# Transient nucleation in a laser-annealed Ge-Sb-Te film: the Collins–Kashchiev rate

## Result and conventions

An amorphous Ge-Sb-Te film is heated abruptly by a laser at $t=0$ and then held at constant temperature $T$. I want the rate $J(t)$ at which crystalline clusters leave the critical region, per unit volume and time. I derive it twice, once with spatial modes and once with a Laplace transform:

$$J(t)=J_s\Big[1+2\sum_{m=1}^{\infty}(-1)^m e^{-m^2t/\tau}\Big],\qquad \tau=\frac{4}{\pi^3Z^2k^*}.$$

My notation is as follows.

- $n$ is the number of atoms in a cluster, treated as continuous, and $n^*$ is the critical size.
- $\Delta G(n)$ is the work of forming a cluster, with its maximum $\Delta G^*$ at $n^*$.
- $k(n)$ is the rate at which one cluster gains atoms, and $k^*=k(n^*)$.
- $f(n,t)$ is the number density of clusters per unit $n$. $C(n)\propto e^{-\Delta G(n)/k_BT}$ is the density at which the net flux vanishes, and $C^*=C(n^*)$.
- $Z=\sqrt{-\Delta G''(n^*)/(2\pi k_BT)}$ is the Zeldovich factor.

## The problem both routes solve

I start from the Zeldovich–Frenkel equation, written for $y=f/C$:

$$C\,\frac{\partial y}{\partial t}=\frac{\partial}{\partial n}\Big(kC\,\frac{\partial y}{\partial n}\Big),\qquad J=-kC\,\frac{\partial y}{\partial n}.$$

**Stationary rate.** A parabolic barrier gives $C=C^*e^{\pi Z^2(n-n^*)^2}$. In the stationary state $J$ does not depend on $n$, and $y$ falls from 1 at small sizes to 0 at large ones. I set $k=k^*$ and extend the parabola to infinity on both sides. Integrating $-\partial y/\partial n=J_s/(kC)$ then gives

$$1=\frac{J_s}{k^*C^*}\int_{-\infty}^{\infty}e^{-\pi Z^2x^2}\,dx=\frac{J_s}{k^*C^*Z},\qquad J_s=Zk^*C^*.$$

**Critical region.** I define it by $\Delta G^*-\Delta G\le k_BT$. On the parabola this means $\pi Z^2(n-n^*)^2\le1$, so the width is

$$L=\frac{2}{\sqrt\pi\,Z}.$$

**Flat-top model.** Inside this region I replace $k$ by $k^*$ and $C$ by $C^*$. With $x=n-n^*+L/2$,

$$\frac{\partial y}{\partial t}=k^*\frac{\partial^2y}{\partial x^2},\qquad 0<x<L.$$

The region is empty at the start, so $y(x,0)=0$. For $t>0$ I hold $y(0,t)=y_0$ and $y(L,t)=0$. The rate $J(t)$ is the flux at the exit edge, $x=L$.

The stationary flux of this slab is $k^*C^*y_0/L$. I choose $y_0$ so that it equals $J_s$, which requires $y_0=ZL=2/\sqrt\pi$. This exceeds 1, so $y_0$ is an effective amplitude fixed by matching the flux. It is not the cluster density ratio at the entry edge of the parabolic barrier. The time course $J/J_s$ does not depend on $y_0$, because the slab problem is linear.

## Route A: modes of the critical region

**Expansion.** The stationary profile is $y_0(1-x/L)$. The difference from it vanishes at both edges, so I expand it in sines:

$$y=y_0\Big[1-\frac xL-\sum_{m=1}^\infty b_m\sin\frac{m\pi x}{L}\,e^{-m^2\pi^2k^*t/L^2}\Big].$$

Each term satisfies the diffusion equation. The initial condition $y=0$ fixes the coefficients:

$$b_m=\frac{2}{L}\int_0^L\Big(1-\frac xL\Big)\sin\frac{m\pi x}{L}\,dx=\frac{2}{m\pi}.$$

**Time constant.** The slowest mode has $m=1$ and decays with

$$\tau=\frac{L^2}{\pi^2k^*}=\frac{4}{\pi^3Z^2k^*}.$$

**Flux.** For $t>0$ the exponentials allow term-by-term differentiation. At $x=L$ the derivative of the sine is $(m\pi/L)(-1)^m$, so

$$J=-k^*C^*\frac{\partial y}{\partial x}\Big|_{L}=\frac{k^*C^*y_0}{L}\Big[1+2\sum_{m=1}^\infty(-1)^me^{-m^2t/\tau}\Big].$$

The prefactor is $J_s$, and the result follows.

**Number of nuclei.** Let $N(t)=\int_0^tJ\,dt'$ count the clusters per volume that have left the exit edge. I integrate from a small positive time and let that time go to zero. The integrated series is dominated by $\sum1/m^2$, so the limit may be taken term by term:

$$N(t)=J_s\Big[t+2\tau\sum_{m=1}^\infty\frac{(-1)^m}{m^2}\big(1-e^{-m^2t/\tau}\big)\Big].$$

The Fourier series $x^2=\pi^2/3+4\sum_{m\ge1}(-1)^m\cos(mx)/m^2$ on $[-\pi,\pi]$, taken at $x=0$, gives $2\sum_{m\ge1}(-1)^m/m^2=-\pi^2/6$. Hence

$$N(t)=J_s\Big[t-\frac{\pi^2\tau}{6}-2\tau\sum_{m=1}^\infty\frac{(-1)^m}{m^2}e^{-m^2t/\tau}\Big]\;\longrightarrow\;J_s\Big(t-\frac{\pi^2\tau}{6}\Big)$$

for $t\gg\tau$. The long-time line cuts the time axis at the lag $\theta=\pi^2\tau/6$.

**Short times.** With $u=t/\tau$, the bracket in $J$ is a sum over all integers, $\sum_m(-1)^me^{-m^2u}$. I write $(-1)^m=e^{i\pi m}$ and apply Poisson summation:

$$\sum_{m=-\infty}^{\infty}e^{i\pi m-m^2u}=\sum_{j=-\infty}^{\infty}\int_{-\infty}^{\infty}e^{-um^2+i\pi(1-2j)m}\,dm=\sqrt{\frac\pi u}\sum_{j=-\infty}^{\infty}e^{-\pi^2(2j-1)^2/(4u)}.$$

The terms $j=0$ and $j=1$ are equal and lead as $u\to0$. The next pair is smaller by the factor $e^{-2\pi^2/u}$. Therefore

$$J\simeq2\sqrt{\frac{\pi\tau}{t}}\;J_s\,e^{-\pi^2\tau/(4t)}\qquad(t\ll\tau).$$

## Route B: Laplace transform in time

I return to the slab problem and make no use of the modes.

**Transformed problem.** Let $\hat y(x,s)=\int_0^\infty e^{-st}y\,dt$ with $s>0$. Since $y(x,0)=0$,

$$s\hat y=k^*\frac{d^2\hat y}{dx^2},\qquad \hat y(0)=\frac{y_0}{s},\qquad\hat y(L)=0.$$

With $\kappa=\sqrt{s/k^*}$ the solution is

$$\hat y=\frac{y_0}{s}\,\frac{\sinh\kappa(L-x)}{\sinh\kappa L}.$$

Its slope at $x=L$ is $-(y_0/s)\,\kappa/\sinh\kappa L$. Using $k^*C^*y_0=J_sL$, I get

$$\hat J(s)=\frac{J_s}{s}\,\frac{q}{\sinh q},\qquad q=\kappa L=L\sqrt{s/k^*}.$$

If I set $\tau=L^2/(\pi^2k^*)$, then $q=\pi\sqrt{s\tau}$. Inserting $L$ gives $\tau=4/(\pi^3Z^2k^*)$ again.

**The series.** The Mittag-Leffler expansion of the hyperbolic cosecant is

$$\frac{q}{\sinh q}=1+2\sum_{m=1}^\infty(-1)^m\frac{q^2}{q^2+m^2\pi^2}.$$

Since $q^2=\pi^2\tau s$, dividing by $s$ yields

$$\hat J=J_s\Big[\frac1s+2\sum_{m=1}^\infty\frac{(-1)^m}{s+m^2/\tau}\Big].$$

Each fraction is the transform of $e^{-m^2t/\tau}$. The sum converges absolutely, so it may be inverted term by term, and the rate of Route A reappears.

**The lag.** Integration in time divides the transform by $s$. Near $s=0$ I use $q/\sinh q=1-q^2/6+O(q^4)$:

$$\hat N=\frac{\hat J}{s}=J_s\Big[\frac1{s^2}-\frac{\pi^2\tau}{6s}+O(1)\Big].$$

The first two terms invert to $J_s(t-\pi^2\tau/6)$. The other poles lie at $s=-m^2/\tau$ and contribute decaying exponentials. The lag follows here without summing $(-1)^m/m^2$.

**Short times.** For $q>0$ a geometric series gives

$$\hat J=\frac{2q\,J_s}{s}\sum_{j=0}^{\infty}e^{-(2j+1)q}.$$

I use the transform pair $e^{-a^2/(4t)}/\sqrt{\pi t}\leftrightarrow e^{-a\sqrt s}/\sqrt s$ with $a=(2j+1)\pi\sqrt\tau$. All terms are positive, so term-by-term inversion is allowed:

$$J(t)=2\sqrt{\frac{\pi\tau}{t}}\;J_s\sum_{j=0}^\infty e^{-(2j+1)^2\pi^2\tau/(4t)}.$$

The $j=0$ term is the short-time law. This form also shows that $J>0$ for every $t>0$, which the alternating series hides.

## Numbers for a model film

To put numbers in, I take a model film with classical spherical clusters,

$$\Delta G=An^{2/3}-n\,\Delta\mu,\qquad A=4\pi\Big(\frac{3v}{4\pi}\Big)^{2/3}\sigma,\qquad C(n)=\frac1v\,e^{-\Delta G/k_BT}.$$

Setting $\Delta G'=0$ gives $n^*=\big(\tfrac{2}{3}A/\Delta\mu\big)^3$. It follows that $\Delta G^*=n^*\Delta\mu/2$ and $\Delta G''(n^*)=-\Delta\mu/(3n^*)$, so $Z=\sqrt{\Delta\mu/(6\pi k_BTn^*)}$.

The hold temperature is 600 K. These parameters are assumed:

- atomic volume $v=$ 0.03 nm³
- interface energy $\sigma=$ 0.07 J/m²
- driving force $\Delta\mu=$ 0.04 eV per atom
- attachment rate $k^*=$ 2 × 10¹⁰ s⁻¹

The model then gives:

- $n^*=$ 39.3, $\Delta G^*=$ 0.786 eV and $Z=$ 0.0323
- a critical region from $n=$ 21.8 to $n=$ 56.8
- $\tau=$ 6.18 ns and a lag $\theta=$ 10.2 ns
- $J_s=$ 5.38 × 10³⁰ m⁻³ s⁻¹

| $t$ (ns) | $t/\tau$ | $J/J_s$, full series | short-time law | $1-2\exp(-t/\tau)$ |
|---|---|---|---|---|
| 2 | 0.324 | 0.00306 | 0.00306 | −0.447 |
| 10 | 1.62 | 0.607 | 0.607 | 0.604 |
| 30 | 4.86 | 0.984 | 0.968 | 0.984 |

In the first row the truncated mode series is negative, and the short-time law is the one to use. In the last row the truncated mode series lies closer to the full result.

After a hold of 30 ns, a film volume of 2 × 10⁵ nm³ has produced 21.5 nuclei on average. The long-time line gives 21.4. A calculation with the stationary rate from $t=0$ would give 32.3, so in this model the transient removes a fraction 0.335 of the nuclei.

How does the transient delay the appearance of nuclei? The plot shows their average number in a film volume of 2 × 10⁵ nm³ against the hold time, with the temperature fixed at 600 K and the other parameters of the model film unchanged. The full result stays near zero at first and then joins the long-time line, which crosses zero at the lag $\theta=$ 10.2 ns and runs parallel to the count for a stationary rate from $t=0$.

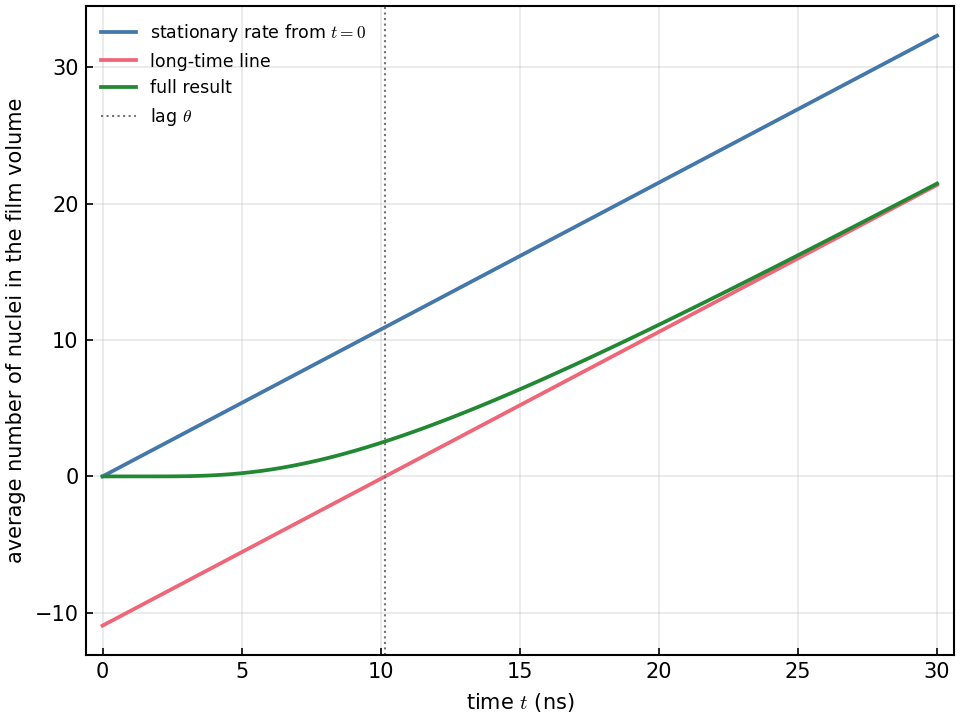

## What each route assumes

**Both routes** share the physical premises:

- $T$, $k$ and $C$ are constant in time after an abrupt start, so the supply of amorphous material is not depleted.
- The critical region is empty at $t=0$.
- Within $k_BT$ of the barrier top, $k$ and $C$ are replaced by their values at $n^*$.
- The edge values of $y$ are fixed for $t>0$, and the amplitude is matched to the stationary rate of the parabolic barrier.
- $J$ is counted at $n^*+L/2$.

The factor $4/\pi^3$ in $\tau$ comes from the choice of $L$. Since $\tau\propto L^2$, another definition of the width rescales $\tau$ and leaves the series in $t/\tau$ unchanged.

**Route A** also assumes that the sine functions are complete on the slab and uses Poisson summation for the short-time law.

**Route B** also assumes that $y$ has a Laplace transform for $s>0$ and that a continuous function is fixed by its transform. It replaces completeness by the Mittag-Leffler expansion and Poisson summation by a geometric series.

The agreement of the routes checks the solution of the slab problem. It does not test the shared premises that lead to the slab.